\section*{The three-halves law at a facet edge}

In the model below, a flat facet on an equilibrium crystallite joins a curved surface whose height, near the edge, falls as the three-halves power of the distance from the edge. The law follows from the free energy of surface steps and the condition of fixed volume. The derivation below treats a crystallite on a flat substrate, gives the prefactor, and locates the plane from which the facet height in that prefactor is measured.

\subsection*{1. Model, premises and conventions}

Let $x\ge 0$ be the radial distance from the vertical symmetry axis of the crystallite, and let $\zeta(x)$ be its height above the substrate. The contact line lies at $x=R$, so $\zeta(R)=0$. The downward slope is
\begin{equation}
p(x)=-\frac{d\zeta}{dx}\ge 0 .
\label{slope}
\end{equation}
The premises are these.

\begin{enumerate}
\item The crystallite is solid, has a uniform temperature, and minimises its surface and interface free energy at fixed volume. Gravity, elastic strain and electric fields contribute nothing to the free energy of the model.
\item The surface free energy depends on the magnitude of the slope and not on its azimuth. It is written as $f(p)$, the free energy per unit of \emph{projected} area, that is, area measured in the plane of the facet.
\item For $0\le p\le p_m$,
\begin{equation}
f(p)=\gamma_0+\frac{\beta}{h}\,p+g\,p^3,\qquad \gamma_0,\beta,h,g>0 .
\label{f}
\end{equation}
\item For larger slopes $f$ may have another form, but for all $p>0$ in the profile it is continuously differentiable and its derivative $f'(p)$ is continuous and strictly increasing.
\item The height is continuous. The profile has a central region with $p=0$, which may at first have any radius including zero, and outside it $p$ is positive, continuous and finite up to the contact line.
\item Covering unit area of bare substrate with crystal lowers the substrate's contribution to the free energy by $w$, where $0<w<\gamma_0$. Thus $w$ is the free energy of the bare substrate minus that of the crystal--substrate interface, both per unit area.
\end{enumerate}

Each term of \eqref{f} has a direct meaning. The flat terraces contribute $\gamma_0$. A surface of slope $p$ made of steps of height $h$ has $p/h$ steps per unit length, and each step costs $\beta$ per unit of its own length, which gives the linear term. The repulsion between steps is represented by $g p^3$. The coefficients $\gamma_0$, $\beta/h$ and $g$ are all energies per area.

Relative to the bare substrate, the free energy and the volume are
\begin{equation}
F=2\pi\int_0^R\bigl[f(p)-w\bigr]x\,dx,\qquad
V=2\pi\int_0^R \zeta\,x\,dx .
\label{FV}
\end{equation}
To handle the fixed volume, introduce a Lagrange multiplier, written as $2\lambda$ for later convenience, and consider
\begin{equation}
\Phi=F-2\lambda V .
\label{Phi}
\end{equation}
The multiplier is the change of $F$ per change of $V$ in a small reversible deformation of the sloped region. Such a deformation can cancel the volume change of any other deformation. At the minimum, therefore, the first-order change of $\Phi$ vanishes for every deformation that can be made with either sign, and it is not negative for a deformation that can be made with one sign only.

\subsection*{2. Balance on the sloped surface}

Choose a radius $x_1$ in the sloped region and a slightly larger radius $x_2<R$. Raise the surface by a small height $\varepsilon$ for $x\le x_1$, and let the added height fall linearly to zero between $x_1$ and $x_2$. The slope changes in this ring alone, by
\begin{equation}
\delta p=\frac{\varepsilon}{x_2-x_1}.
\label{dp}
\end{equation}
Because $p$ is positive throughout the ring, $\varepsilon$ may have either sign. To first order in $\varepsilon$, the free energy changes by
\begin{equation}
\delta F=2\pi\varepsilon\,\frac{1}{x_2-x_1}\int_{x_1}^{x_2} f'(p(x))\,x\,dx .
\label{dF}
\end{equation}
The factor after $2\pi\varepsilon$ is the mean of a continuous function over the ring. As $x_2\to x_1$ it tends to $x_1f'(p(x_1))$. In the same limit the added volume becomes that of a disc of radius $x_1$ and thickness $\varepsilon$:
\begin{equation}
\frac{\delta F}{\varepsilon}\to 2\pi x_1 f'(p(x_1)),\qquad
\frac{\delta V}{\varepsilon}\to \pi x_1^2 .
\label{limits}
\end{equation}
For every $x_2$ the first-order change of $\Phi$ is zero, so its limit is zero as well:
\begin{equation}
2\pi x_1 f'(p(x_1))-2\lambda\,\pi x_1^2=0 .
\label{zero}
\end{equation}
Division by $2\pi x_1$ gives, at every point $x$ of the sloped surface,
\begin{equation}
f'(p(x))=\lambda x .
\label{balance}
\end{equation}
The factor 2 in the multiplier has cancelled the factor 2 between the circumference and the area of a disc. Since $f'(p)>0$, equation \eqref{balance} also shows that $\lambda>0$.

\subsection*{3. Position of the facet edge}

From \eqref{f}, the derivative of $f$ has a nonzero limit as the slope goes to zero from above:
\begin{equation}
f'(0^+)=\frac{\beta}{h}.
\label{cusp}
\end{equation}
Because $f'$ is strictly increasing, any point with $p>0$ obeys $\lambda x=f'(p)>\beta/h$. Sloped points therefore lie at
\begin{equation}
x>x_0,\qquad x_0=\frac{\beta}{h\lambda}.
\label{x0}
\end{equation}
The surface within $x_0$ must be flat. It remains to show that the flat region does not extend further.

Suppose that it did, and choose $x_1>x_0$ inside the flat region. Apply the deformation of Section 2 with $\varepsilon>0$ and with the ring still inside the flat region. This adds a thin circular terrace bounded by new steps. The starting slope is zero, so $f'(0^+)$ replaces $f'(p)$, and the first-order change in the limit of a narrow ring is
\begin{equation}
\frac{\delta\Phi}{\varepsilon}\to 2\pi x_1\left(\frac{\beta}{h}-\lambda x_1\right).
\label{terrace}
\end{equation}
For $x_1>x_0$ this is negative. A sufficiently narrow ring would then lower $\Phi$, which contradicts the minimum. The facet radius is therefore exactly $x_0$.

The balance has a simple reading. The cost of enlarging the crystal by a terrace grows with the terrace's circumference, while the term from the added volume grows with its area. The two are equal at $x_0$.

\subsection*{4. Relation between the multiplier and the facet height}

The multiplier is fixed by the height of the crystallite together with the condition at the contact line. Two steps are needed.

\textbf{Contact line.} Let $p_R$ be the slope at $x=R$. Raise the entire profile by $\varepsilon$ and continue it outwards with slope $p_R$ until it meets the substrate. The contact radius then grows by $\delta R=\varepsilon/p_R$. For negative $\varepsilon$ the profile is lowered and cut off at the substrate, so the deformation can be made with either sign.

The slopes over the original area stay the same. The free energy changes because a ring of area $2\pi R\,\delta R$ is now covered, and the volume changes by $\pi R^2\varepsilon$ to first order. Hence
\begin{equation}
2\pi R\,\delta R\,\bigl[f(p_R)-w\bigr]-2\lambda\pi R^2\varepsilon=0 .
\label{contact1}
\end{equation}
Insert $\varepsilon=p_R\,\delta R$ and, from \eqref{balance} in the limit $x\to R$, $\lambda R=f'(p_R)$. Division by $2\pi R\,\delta R$ leaves
\begin{equation}
f(p_R)-p_R f'(p_R)=w .
\label{contact2}
\end{equation}

\textbf{Connection to the facet.} Consider the combination $f(p)-pf'(p)$ along the sloped surface. For two slopes $p$ and $p+\Delta p$, its change is
\begin{equation}
\Delta\bigl[f-pf'\bigr]=\bigl[\Delta f-f'(p+\Delta p)\,\Delta p\bigr]-p\,\Delta f' .
\label{increment}
\end{equation}
Here $\Delta f'=\lambda\,\Delta x$ by \eqref{balance}. By the mean value theorem, $\Delta f=f'(q)\,\Delta p$ with $q$ between the two slopes, so the square bracket on the right is at most $|\Delta f'|\,|\Delta p|=\lambda|\Delta x|\,|\Delta p|$. Divide by $\Delta x$ and let $\Delta x\to0$. Since $f'$ is continuous and strictly increasing, $p(x)$ is continuous, $\Delta p\to0$, and the bracket drops out:
\begin{equation}
\frac{d}{dx}\bigl[f(p)-pf'(p)\bigr]=-\lambda p=\lambda\frac{d\zeta}{dx}.
\label{first}
\end{equation}
Thus $f-pf'-\lambda\zeta$ is constant along the slope. At the contact line $\zeta=0$, and \eqref{contact2} shows that the constant is $w$. Therefore
\begin{equation}
f(p)-pf'(p)=\lambda\zeta+w .
\label{integral}
\end{equation}

Let $H$ be the height of the facet above the substrate. At the facet edge $p\to0$, $f-pf'\to\gamma_0$ and $\zeta\to H$, so
\begin{equation}
\lambda=\frac{\gamma_0-w}{H}.
\label{lamH}
\end{equation}

Now measure height from a plane that lies $w/\lambda$ below the substrate surface:
\begin{equation}
z=\zeta+\frac{w}{\lambda},\qquad z_0=H+\frac{w}{\lambda}.
\label{z}
\end{equation}
With this origin, \eqref{integral} becomes $f-pf'=\lambda z$, and its value at the facet is
\begin{equation}
\lambda=\frac{\gamma_0}{z_0}.
\label{lamz}
\end{equation}
The plane $z=0$ contains the Wulff centre, the point from which the distance to a facet is proportional to its surface free energy. The facet height $z_0$ is measured from this centre. It exceeds the height $H$ above the substrate because $w>0$.

\subsection*{5. The profile beyond the edge}

Near the edge the slope is small: as $x$ approaches $x_0$ from outside, $f'(p)=\lambda x$ approaches $f'(0^+)$, and $p$ approaches zero because $f'$ is strictly increasing. Expression \eqref{f} then applies, with
\begin{equation}
f'(p)=\frac{\beta}{h}+3g\,p^2 .
\label{fprime}
\end{equation}
Insert this in \eqref{balance} and use $\beta/h=\lambda x_0$:
\begin{equation}
3g\,p^2=\lambda(x-x_0).
\label{psq}
\end{equation}
The slope is not negative, so the positive root applies:
\begin{equation}
p(x)=\sqrt{\frac{\lambda}{3g}}\,(x-x_0)^{1/2}.
\label{p}
\end{equation}
The height is continuous at the edge, where $z=z_0$. Integration of $dz/dx=-p$ from the edge outwards gives
\begin{equation}
z_0-z(x)=\sqrt{\frac{\lambda}{3g}}\int_{x_0}^{x}(s-x_0)^{1/2}\,ds .
\label{int}
\end{equation}
The integral equals $\tfrac23(x-x_0)^{3/2}$, and the result is
\begin{equation}
\boxed{\,z_0-z(x)=\frac23\sqrt{\frac{\lambda}{3g}}\,(x-x_0)^{3/2},\quad
x_0=\frac{\beta}{h\lambda},\quad \lambda=\frac{\gamma_0}{z_0}\,}
\label{law}
\end{equation}
It holds for $x\ge x_0$ as long as $p\le p_m$. By \eqref{psq}, this condition reads
\begin{equation}
x-x_0\le \frac{3g\,p_m^2}{\lambda}.
\label{range}
\end{equation}

The relation $f-pf'=\lambda z$ provides a second route to the same profile. Equation \eqref{f} gives $f-pf'=\gamma_0-2gp^3$, and with $\gamma_0=\lambda z_0$ this becomes
\begin{equation}
z_0-z=\frac{2g}{\lambda}\,p^3 .
\label{route2}
\end{equation}
Substitution of \eqref{p} reproduces \eqref{law}, including the factor $2/3$.

\subsection*{6. What the profile determines}

Write the law as $z_0-z=A(x-x_0)^{3/2}$. Squaring $A$ and eliminating $\lambda$ with \eqref{lamH} gives two ratios of the coefficients in terms of $x_0$, $H$ and $A$, which are taken from the shape:
\begin{equation}
\frac{\beta}{h(\gamma_0-w)}=\frac{x_0}{H},\qquad
\frac{g}{\gamma_0-w}=\frac{4}{27A^2H}.
\label{readout}
\end{equation}
The facet radius carries the step free energy, and the curvature beyond it carries the step repulsion. These are ratios to $\gamma_0-w$; the absolute value of $\gamma_0-w$ converts them into $\beta/h$ and $g$.

\subsection*{7. Illustration: a model indium crystallite near melting}

Consider a model of a solid indium crystallite held just below its melting point, with its facet at a given height $H=$ 1000 nm above the substrate. The coefficients at this temperature are assumed: $\gamma_0=$ 0.6 J/m$^2$, $\beta=$ 0.25 eV/nm, $h=$ 0.25 nm, $g=$ 0.2 J/m$^2$ and $w=$ 0.2 J/m$^2$. The cubic form of $f$ is assumed to hold up to $p_m=$ 0.3. The results belong to this model.

\begin{enumerate}
\item Equation \eqref{lamH} gives $\lambda=$ 400 kJ/m$^3$.
\item Equation \eqref{lamz} places the facet at $z_0=$ 1500 nm above the Wulff centre.
\item The step term is $\beta/h=$ 0.160 J/m$^2$, and \eqref{x0} gives a facet radius $x_0=$ 401 nm.
\item Equation \eqref{range} allows the law to be used up to 135 nm beyond the edge.
\end{enumerate}

At two given distances within this range, \eqref{p} and \eqref{law} yield:

\begin{center}
\begin{tabular}{ccc}
$x-x_0$ (nm) & slope $p$ & drop $z_0-z$ (nm)\\
\hline
25 & 0.129 & 2.15\\
100 & 0.258 & 17.2
\end{tabular}
\end{center}

The second distance is four times the first. The slope doubles and the drop grows eightfold, as the powers $1/2$ and $3/2$ require. At the second distance the surface has descended by 68.9 step heights.

The radial distance $x$ is varied in the plot from the flat facet across its edge into the sloped region, and the height is shown relative to the facet, with $H=$ 1000 nm, $\lambda=$ 400 kJ/m$^3$, $\beta/h=$ 0.160 J/m$^2$ and $g=$ 0.2 J/m$^2$ held fixed. The surface leaves the facet at $x_0=$ 401 nm without a kink and then falls ever more steeply.

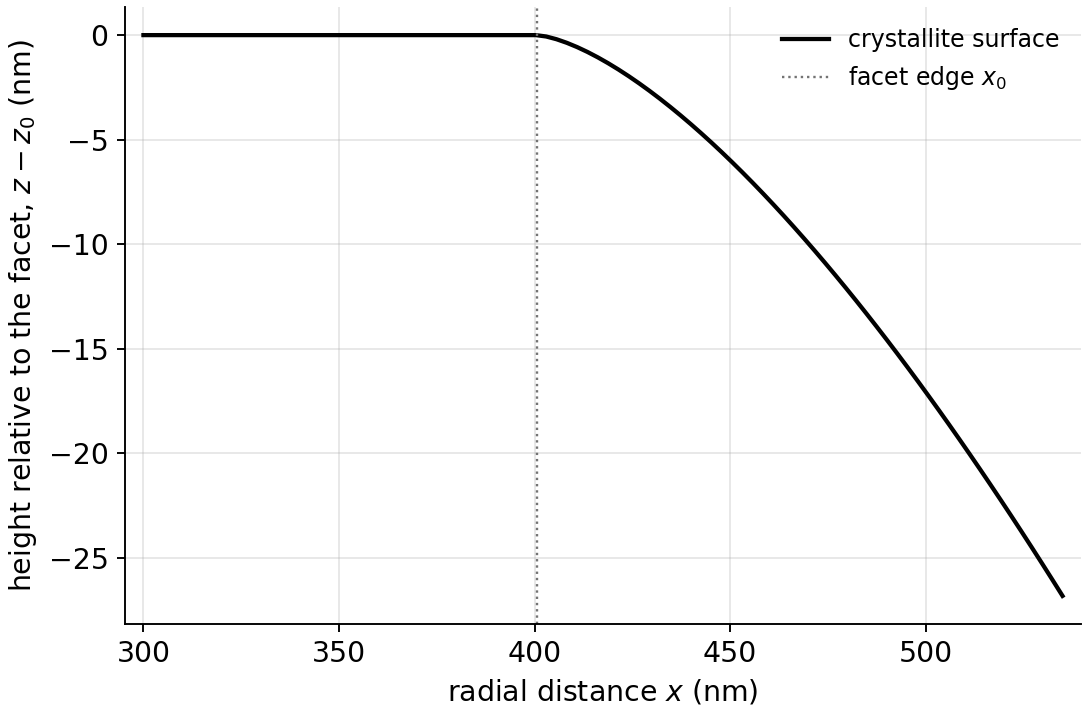

